Follow one atom in a constant-pressure molecular dynamics run. It has wandered many cells from where it began, and now it sits still relative to its neighbours. Only the periodic cell, with an edge of about 12 Å, changes size, in a sequence prescribed here to isolate the effect. The program stores the atom folded back into the central cell, so its continuous path has to be rebuilt. The three curves are three ways of doing so.

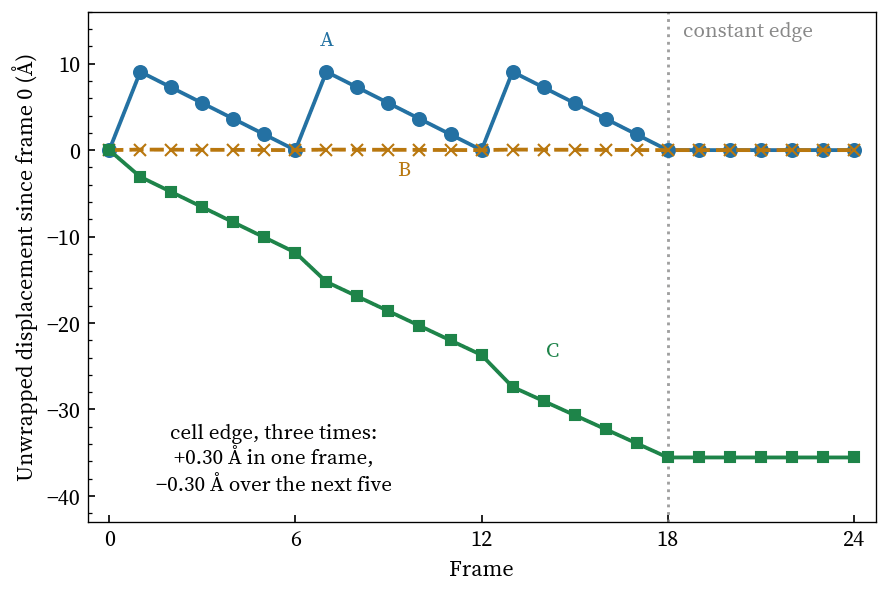

**The cell stretches.** Stretching moves every point away from the cell's centre in proportion to its distance. An image $n$ cells out therefore moves by $n\,\delta L$ when the edge changes by $\delta L$. Rule A keeps the correct cell count and places the atom at its full distance, so it shows this motion undiminished. Divide the height of the first blue peak by 0.30 Å and you have the atom's distance from the origin in cells: about thirty.

Rule B adds up the shortest periodic displacements between successive stored positions. The stored atom lies only a fifth of an edge from the centre, so the same stretch moves it by 0.06 Å, too little to see on this scale.

Rule C takes whichever periodic image lies nearest to the atom's previous rebuilt position. Images are one edge apart, so this works only while the true image moves by less than half an edge, about 6 Å. The blue peak is higher than that. The image one cell further back is now closer, and rule C takes it: subtract 12 Å from the blue peak and you land on the green square at frame 1.

**The cell shrinks back.** The same 0.30 Å is now returned in five parts. Each moves the distant image by less than 2 Å, well within the limit, so rule C follows every step correctly. It is, however, faithfully following the wrong image. Blue returns to zero, while green ends the cycle one whole cell too low. A fast stretch and a slow return act as a ratchet.

**The cell comes to rest.** After frame 18 nothing moves, and the green curve keeps its error. Divide its final depth by three, one slip per cycle, and you recover the cell edge. An atom that never moved among its neighbours has acquired a permanent displacement. In a real run the edge fluctuates irregularly, slips occur in both directions, and their sum is a random walk that passes for diffusion.

**If the cycles went on,** the green descent would end by itself. Each slip brings the rebuilt path one cell closer to the origin, where stretching moves it less. At about 20 cells out, the jump is $20\times0.30\ \text{Å}=6\ \text{Å}$, half an edge, and the nearest image is the right one again. That takes about ten cycles from the start. The error already collected would remain.